# How far does a 1s cavity reach, and what leaks out?

Take $N$ electrons ($0<N\le2$) in a 1s orbital of exponent $\zeta$, an inverse length. Their number density is

$$\rho(r)=\frac{N\zeta^3}{\pi}e^{-2\zeta r}.$$

The cavity surface is the sphere $\rho(R)=\rho_0$. Let $q$ be the number of electrons outside it; their charge is $-eq$.

## Reduce the parameters

**Predict:** how many dimensionless numbers fix $\zeta R$ and $q/N$?

One. With $\rho_{\max}=N\zeta^3/\pi$, the density at the nucleus, the surface condition gives

$$x\equiv2\zeta R=\ln\frac{\rho_{\max}}{\rho_0},\qquad R=\frac{1}{2\zeta}\ln\frac{N\zeta^3}{\pi\rho_0}.$$

A sphere of nonzero radius needs $\rho_0<\rho_{\max}$. Integrating $4\pi r^2\rho$ from $R$ to infinity gives

$$f\equiv\frac qN=e^{-x}\left(1+x+\frac{x^2}{2}\right),\qquad \frac{df}{dx}=-\frac{x^2}{2}e^{-x}.$$

## Vary the cutoff $\rho_0$

**Predict:** near $\rho_{\max}$, does the escaped fraction drop linearly?

No, its first two derivatives vanish at $x=0$. With $\eta=1-\rho_0/\rho_{\max}$,

$$x=\eta+\frac{\eta^2}{2}+\dots,\qquad f=1-\frac{x^3}{6}+\frac{x^4}{8}-\dots$$

For $\rho_0\to0$, $R$ grows logarithmically: each tenfold reduction adds $\ln10/(2\zeta)$. The escaped fraction becomes

$$f=\frac{x^2}{2}\frac{\rho_0}{\rho_{\max}}\left(1+\frac2x+\frac2{x^2}\right).$$

The local power of $\rho_0$ in $q$ is

$$p=\frac{d\ln q}{d\ln\rho_0}=\frac{x^2/2}{1+x+x^2/2}.$$

It starts as $x^2/2$ and approaches 1 as $1-2/x+2/x^2$. The crossover $p=1/2$ lies at $x=1+\sqrt3$.

## Vary the occupation $N$

At fixed $\zeta$ and $\rho_0$, the threshold is $N_{\min}=\pi\rho_0/\zeta^3$, and

$$q=N_{\min}\left(1+x+\frac{x^2}{2}\right),\qquad x=\ln\frac{N}{N_{\min}}.$$

Just above threshold, with $\delta=N/N_{\min}-1$, $q/N_{\min}=1+\delta-\delta^3/6+\dots$. For $N\gg N_{\min}$, $q$ grows as $\tfrac12N_{\min}x^2(1+2/x+\dots)$. The quadratic term equals the sum of the other two at the same crossover, $x=1+\sqrt3$.

## Vary the exponent $\zeta$

**Predict:** does a tighter orbital give a smaller cavity?

Set $\zeta_{\min}=(\pi\rho_0/N)^{1/3}$ and $u=\zeta/\zeta_{\min}$. Then $x=3\ln u$ and

$$R=\frac{3}{2\zeta_{\min}}\frac{\ln u}{u}.$$

Near threshold, $\ln u/u=(u-1)-\tfrac32(u-1)^2+\dots$, so the cavity grows. It is largest at $u=e$, where $x=3$, and then shrinks. For large $u$, $f=\frac{9\ln^2u}{2u^3}\left(1+\frac{2}{3\ln u}+\dots\right)$: the escaped fraction falls even while the cavity contracts.

The plot below shows the scaled radius $\zeta_{\min}R$ and the escaped fraction $f$ against $u$, with $N$ and $\rho_0$ held fixed. The radius rises to its maximum at $u=e$ and then declines slowly, while $f$ falls throughout and is still 0.423 at that maximum.

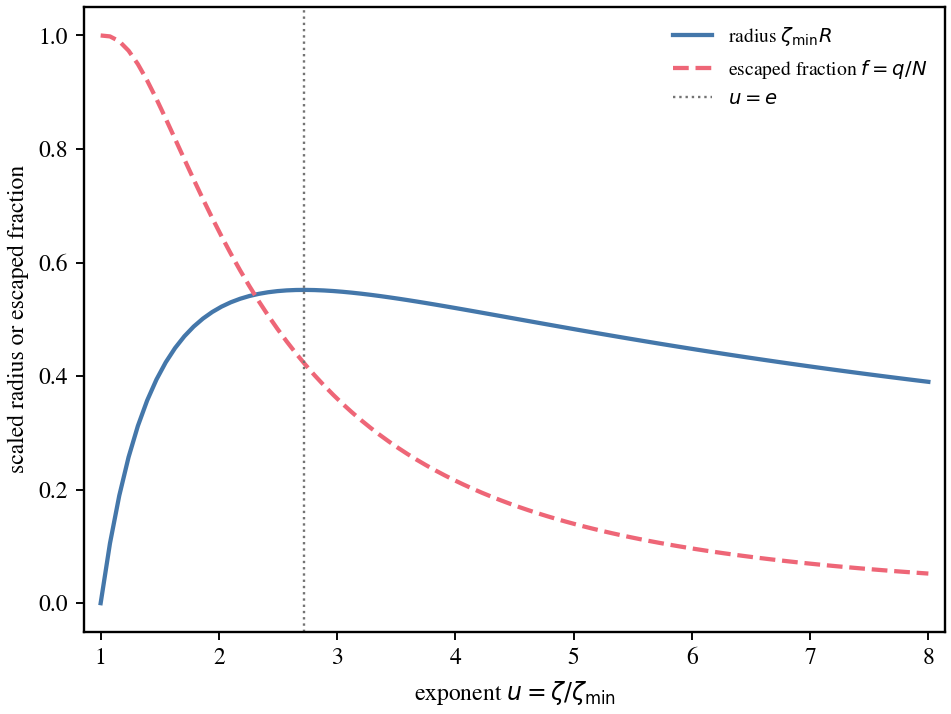

## Numbers for a Li⁺ model

Take $N=2$, an assumed screened exponent $\zeta a_0=$ 2.69 and two assumed cutoffs, with $a_0$ the Bohr radius.

| $\rho_0a_0^3$ | $x$ | $R$ / Å | $q$ |
|---|---|---|---|
| 0.001 | 9.42 | 0.927 | 0.00885 |
| 0.0001 | 11.7 | 1.15 | 0.00132 |

Both rows have $x>3$, beyond the radius maximum in $\zeta$. The crossover $p=1/2$ would need $\rho_0a_0^3=$ 0.807. At the first cutoff, $p=$ 0.810, $\zeta_{\min}a_0=$ 0.116 and $N_{\min}=$ 1.61 × 10⁻⁴.

**Predict:** does the escape raise or lower the enclosed positive charge?

It raises it. The nucleus carries $3e$ and the enclosed electrons $-(2-q)e$, leaving $(1+q)e$. If a conductor fills the exterior and only this enclosed charge polarises it, Gauss's law gives an apparent surface charge of $-(1+q)e$. At the first cutoff its magnitude is 1.0089 $e$.